# Why doesn't a longer column average out random weight errors?

**Question.** I am modelling an HfO2 memory array for in-memory computing. Each column has 128 rows and forms a dot product of the row inputs with the stored weights. Every stored weight carries a random error that is frozen in after programming. The standard deviation of this error is 10 percent of the standard deviation of the weights. Inputs, weights and errors all have zero mean and are independent.

I expected the errors to average out along the column, so that more rows would give a better ratio of signal power to error power. My formula contains neither the number of rows nor the input power. Is that right? I would like to see it derived in two independent ways, with the assumptions of each.

---

**Answer.** Your formula is right. With weight variance $\sigma_w^2$ and error variance $\sigma_e^2$, the ensemble ratio is

$$\rho=\frac{\sigma_w^2}{\sigma_e^2}.$$

For your column it equals 100, or 20 dB. The errors do add incoherently, but so do the terms of the signal. Both powers grow in proportion to the number of rows, and the number cancels.

## Model and definitions

Row $i$ receives a voltage $x_i$. The weight $w_i$ is the difference between the conductances of two cells, so it can take either sign. The cells are taken as linear, and the programmed pair has the conductance difference $w_i+e_i$, where $e_i$ does not change between reads. The column current is then

$$\sum_{i=1}^N (w_i+e_i)x_i = y+\delta,\qquad y=\sum_{i=1}^N w_ix_i,\qquad \delta=\sum_{i=1}^N e_ix_i .$$

Here $y$ is the wanted signal and $\delta$ is the error. "Power" means mean square, and $E$ without a condition denotes the mean over inputs, weights and errors together:

$$P_y=E[y^2],\qquad P_\delta=E[\delta^2],\qquad \rho=\frac{P_y}{P_\delta}.$$

This is a ratio of two averages. The average of the ratios of individual arrays is a different quantity, treated near the end.

The inputs have variance $\sigma_x^2$. All three variances are finite and positive, and the inputs are independent of everything stored in the array.

## Derivation 1: freeze the array and average over the inputs

Take one programmed array, so that all $w_i$ and $e_i$ are fixed numbers. Square the signal and average over the inputs:

$$E[y^2\,|\,w]=\sum_{i=1}^N\sum_{j=1}^N w_iw_j\,E[x_ix_j].$$

For $i\ne j$, independence and zero mean give $E[x_ix_j]=E[x_i]E[x_j]=0$. For $i=j$ the mean is $\sigma_x^2$. The double sum therefore collapses to its diagonal:

$$E[y^2\,|\,w]=\sigma_x^2\sum_{i=1}^N w_i^2 .$$

The error has the same structure, with $e_i$ in place of $w_i$:

$$E[\delta^2\,|\,e]=\sigma_x^2\sum_{i=1}^N e_i^2 .$$

Now average over the ensemble of arrays. Since the weights and errors have zero mean, $E[w_i^2]=\sigma_w^2$ and $E[e_i^2]=\sigma_e^2$. Each sum contains $N$ terms with the same mean, so

$$P_y=N\sigma_x^2\sigma_w^2,\qquad P_\delta=N\sigma_x^2\sigma_e^2 .$$

Division removes the common factor $N\sigma_x^2$:

$$\rho=\frac{N\sigma_x^2\sigma_w^2}{N\sigma_x^2\sigma_e^2}=\frac{\sigma_w^2}{\sigma_e^2}.$$

## Derivation 2: freeze the inputs and use characteristic functions

This route reverses the roles. The input vector $x=(x_1,\dots,x_N)$ is fixed and not entirely zero, while the weights are random. No average over inputs is needed to obtain the ratio.

Let $\varphi_i(s)=E[e^{\mathrm{i}sw_i}]$ be the characteristic function of weight $i$, where the upright $\mathrm{i}$ is the imaginary unit. Because the variance is finite, $\varphi_i$ can be differentiated twice, and

$$\varphi_i(0)=1,\qquad \varphi_i'(0)=\mathrm{i}E[w_i]=0,\qquad \varphi_i''(0)=-E[w_i^2]=-\sigma_w^2 .$$

The weights are independent, so the characteristic function of the signal factorises:

$$\Phi(t)=E[e^{\mathrm{i}ty}\,|\,x]=\prod_{i=1}^N\varphi_i(x_it).$$

Near $t=0$ every factor is close to 1 by continuity, so the logarithm $K(t)=\ln\Phi(t)$ is defined there. It turns the product into a sum, whose derivatives are

$$K'(t)=\sum_{i=1}^N x_i\,\frac{\varphi_i'(x_it)}{\varphi_i(x_it)},$$

$$K''(t)=\sum_{i=1}^N x_i^2\left[\frac{\varphi_i''(x_it)}{\varphi_i(x_it)}-\left(\frac{\varphi_i'(x_it)}{\varphi_i(x_it)}\right)^2\right].$$

At $t=0$ these become

$$K'(0)=0,\qquad K''(0)=-\sigma_w^2\sum_{i=1}^N x_i^2 .$$

To return to the power, differentiate $\Phi=e^K$ twice. This gives $\Phi''=(K''+K'^2)\Phi$, and hence $\Phi''(0)=K''(0)$. Differentiating the definition of $\Phi$ gives $\Phi''(0)=-E[y^2\,|\,x]$. Therefore

$$E[y^2\,|\,x]=\sigma_w^2\sum_{i=1}^N x_i^2 .$$

The errors are also independent, with zero mean and finite variance. Repeating the steps with their characteristic functions gives

$$E[\delta^2\,|\,x]=\sigma_e^2\sum_{i=1}^N x_i^2 .$$

The two powers share the factor $\sum_i x_i^2$, which is positive. Their ratio is $\sigma_w^2/\sigma_e^2$ for every nonzero input vector, whatever its length or scale.

The ensemble ratio follows by averaging numerator and denominator over the inputs:

$$\rho=\frac{\sigma_w^2\,E\left[\sum_i x_i^2\right]}{\sigma_e^2\,E\left[\sum_i x_i^2\right]}=\frac{\sigma_w^2}{\sigma_e^2}.$$

An input vector that is entirely zero adds nothing to either average, so it does not disturb this step.

## What each route assumes

Both routes need inputs that are independent of the stored weights and errors, linear cells, and finite positive mean squares. Beyond that they use different parts of your premises.

| Property | Derivation 1 | Derivation 2 |
|---|---|---|
| Inputs have zero mean | used | not used |
| Inputs are independent of each other | used | not used |
| Weights are independent of each other | not used | used |
| Errors are independent of each other | not used | used |
| Weights and errors have zero mean | used to identify mean square with variance | used |
| Each weight is independent of its own error | not used | not used |

Derivation 1 removes the cross terms through the inputs. It therefore also covers arrays whose weights are correlated from row to row, provided that the inputs remain independent with zero mean.

Derivation 2 removes the cross terms through the weights and errors. It therefore also covers correlated inputs and inputs with an offset, provided that the weights are independent with zero mean, and the errors likewise.

The last row of the table holds because $P_y$ and $P_\delta$ are computed separately. The product $y\delta$ enters neither of them.

### What happens if both means are nonzero

Let the inputs have mean $\mu_x$ and the weights mean $\mu_w$, with $\sigma_x^2$ and $\sigma_w^2$ still denoting variances. Keep all the independence premises and the zero-mean errors. The diagonal terms of $E[y^2]$ now contain full mean squares, and each of the $N(N-1)$ off-diagonal terms equals $\mu_x^2\mu_w^2$:

$$P_y=N(\sigma_x^2+\mu_x^2)(\sigma_w^2+\mu_w^2)+N(N-1)\mu_x^2\mu_w^2 .$$

The cross terms of the error still vanish, so $P_\delta=N(\sigma_x^2+\mu_x^2)\sigma_e^2$. The ratio becomes

$$\frac{P_y}{P_\delta}=\frac{\sigma_w^2+\mu_w^2}{\sigma_e^2}+(N-1)\frac{\mu_x^2\mu_w^2}{(\sigma_x^2+\mu_x^2)\,\sigma_e^2}.$$

The second term grows with $N$ when both means are nonzero. This is the averaging you expected: a coherent part of the signal grows faster than the incoherent error. If either mean is zero, the term disappears and the ratio no longer depends on $N$.

## Numbers for your column

The ratio needs nothing beyond your 10 percent. To show the currents as well, I assume a weight deviation of 2 × 10⁻⁵ A/V and an input deviation of 0.1 V. The error deviation is then 2.00 × 10⁻⁶ A/V. These are parameters of a model array, so the currents below belong to the model.

The root-mean-square currents are

$$y_{\rm rms}=\sqrt N\,\sigma_x\sigma_w,\qquad \delta_{\rm rms}=\sqrt N\,\sigma_x\sigma_e .$$

| Rows | Signal, rms (A) | Error, rms (A) | Power ratio |
|---|---|---|---|
| 32 | 1.13 × 10⁻⁵ | 1.13 × 10⁻⁶ | 100 |
| 128 | 2.26 × 10⁻⁵ | 2.26 × 10⁻⁶ | 100 |
| 512 | 4.53 × 10⁻⁵ | 4.53 × 10⁻⁶ | 100 |

Dividing the column current by $N$ does not change the conclusion. The error of the mean then falls as $1/\sqrt N$, but the signal falls as $1/\sqrt N$ too. The rms error relative to the rms signal stays at $\sigma_e/\sigma_w$, which is 10 percent here.

A simple special case can be counted by hand. Let each input be $\pm a$ and each weight $\pm b$, with independent, equally likely signs. If $k$ of the products $x_iw_i$ are positive, then $y=ab(2k-N)$. The number $k$ follows a binomial distribution with mean $N/2$ and variance $N/4$, so

$$P_y=4a^2b^2\,\frac N4=Na^2b^2 .$$

Errors of $\pm d$ with independent, equally likely signs give $P_\delta=Na^2d^2$ in the same way. The ratio is $b^2/d^2$, as the general result requires.

## Why the ratio is an accuracy limit

Add a read-noise current of zero mean and variance $\sigma_n^2$ to the column. Let it be uncorrelated with $\delta$, and let its variance depend on neither $N$ nor the input power. The total error power is then $P_\delta+\sigma_n^2$, and the ratio becomes

$$\rho_N=\frac{N\sigma_x^2\sigma_w^2}{N\sigma_x^2\sigma_e^2+\sigma_n^2}
=\frac{\rho}{1+\sigma_n^2/(N\sigma_x^2\sigma_e^2)} .$$

For $\sigma_n>0$ this lies below $\rho$. It rises with $N$ and with the input power, and it tends to $\rho$ as $N\sigma_x^2$ goes to infinity. More rows or larger inputs overcome the read noise in this model, but they cannot lift the ratio above the value set by the weight errors.

With an assumed read-noise deviation of 2 × 10⁻⁶ A, the ratio is 24.2 for 32 rows, 56.1 for 128 rows and 83.7 for 512 rows. The ceiling is 100 in each case.

The ratio $\rho_N$ climbs with the number of rows and levels off below the ceiling $\rho$, and doubling the input deviation brings it near the ceiling with fewer rows. The curves show $\rho_N$ against $N$ for input deviations of 0.1 V and 0.2 V, with the read-noise deviation fixed at 2 × 10⁻⁶ A, the weight deviation at 2 × 10⁻⁵ A/V and the error deviation at 10 percent of the latter.

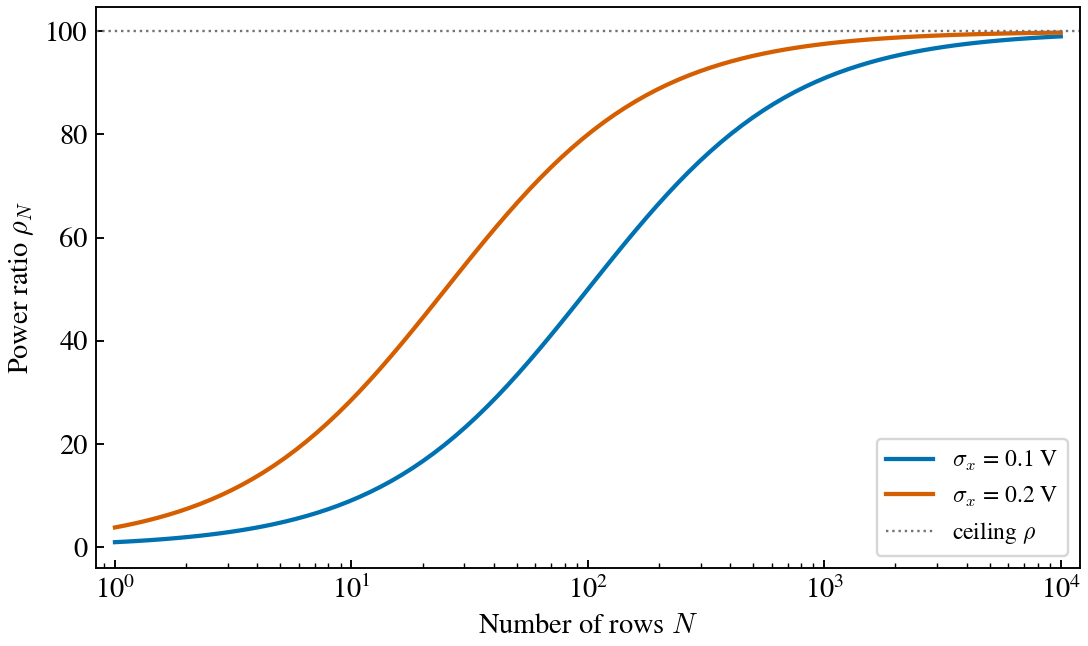

## How to raise the limit

Two ways to raise the limit are to reduce $\sigma_e/\sigma_w$ and to store each weight more than once.

For a target ratio $\rho_*$, the first way requires

$$\frac{\sigma_e}{\sigma_w}\le\frac1{\sqrt{\rho_*}} .$$

A target of 30 dB therefore allows an error deviation of at most 3.16 percent of the weight deviation.

For the second way, store the same $w_i$ in $M$ pairs of cells, drive them with the same $x_i$, and add their currents. The weight becomes $Mw_i$, with variance $M^2\sigma_w^2$. If the $M$ errors are independent, their sum has variance $M\sigma_e^2$. Applying the result to these combined weights gives

$$\rho_M=\frac{M^2\sigma_w^2}{M\sigma_e^2}=M\,\frac{\sigma_w^2}{\sigma_e^2}.$$

With your present error deviation, the 30 dB target takes $M=$ 10 copies. Copies of one weight add coherently while their errors do not. Additional rows carry new independent weights, whose contributions add incoherently just like the errors.

## One array versus the ensemble

Derivation 1 also gives the ratio for one particular array, averaged over inputs alone:

$$\rho_{\rm array}=\frac{\sum_i w_i^2}{\sum_i e_i^2}.$$

This number can vary from array to array, and its mean need not equal $\rho$. Suppose that the errors are Gaussian and independent of the weights. Then $q=\sum_i e_i^2/\sigma_e^2$ has a chi-square distribution with $N$ degrees of freedom. For $N>2$,

$$E\left[\frac1q\right]=\int_0^\infty\frac{q^{N/2-2}e^{-q/2}}{2^{N/2}\,\Gamma(N/2)}\,dq
=\frac{2^{N/2-1}\,\Gamma(N/2-1)}{2^{N/2}\,\Gamma(N/2)}=\frac1{N-2}.$$

Since $E[\sum_i w_i^2]=N\sigma_w^2$, the mean of the single-array ratios is

$$E[\rho_{\rm array}]=\frac{N}{N-2}\,\frac{\sigma_w^2}{\sigma_e^2}.$$

For 128 rows this is 101.6, compared with 100.0 for the ratio of ensemble powers. The average of ratios retains a dependence on $N$, which fades as $N$ grows. The ratio of averages, $\sigma_w^2/\sigma_e^2$, has none.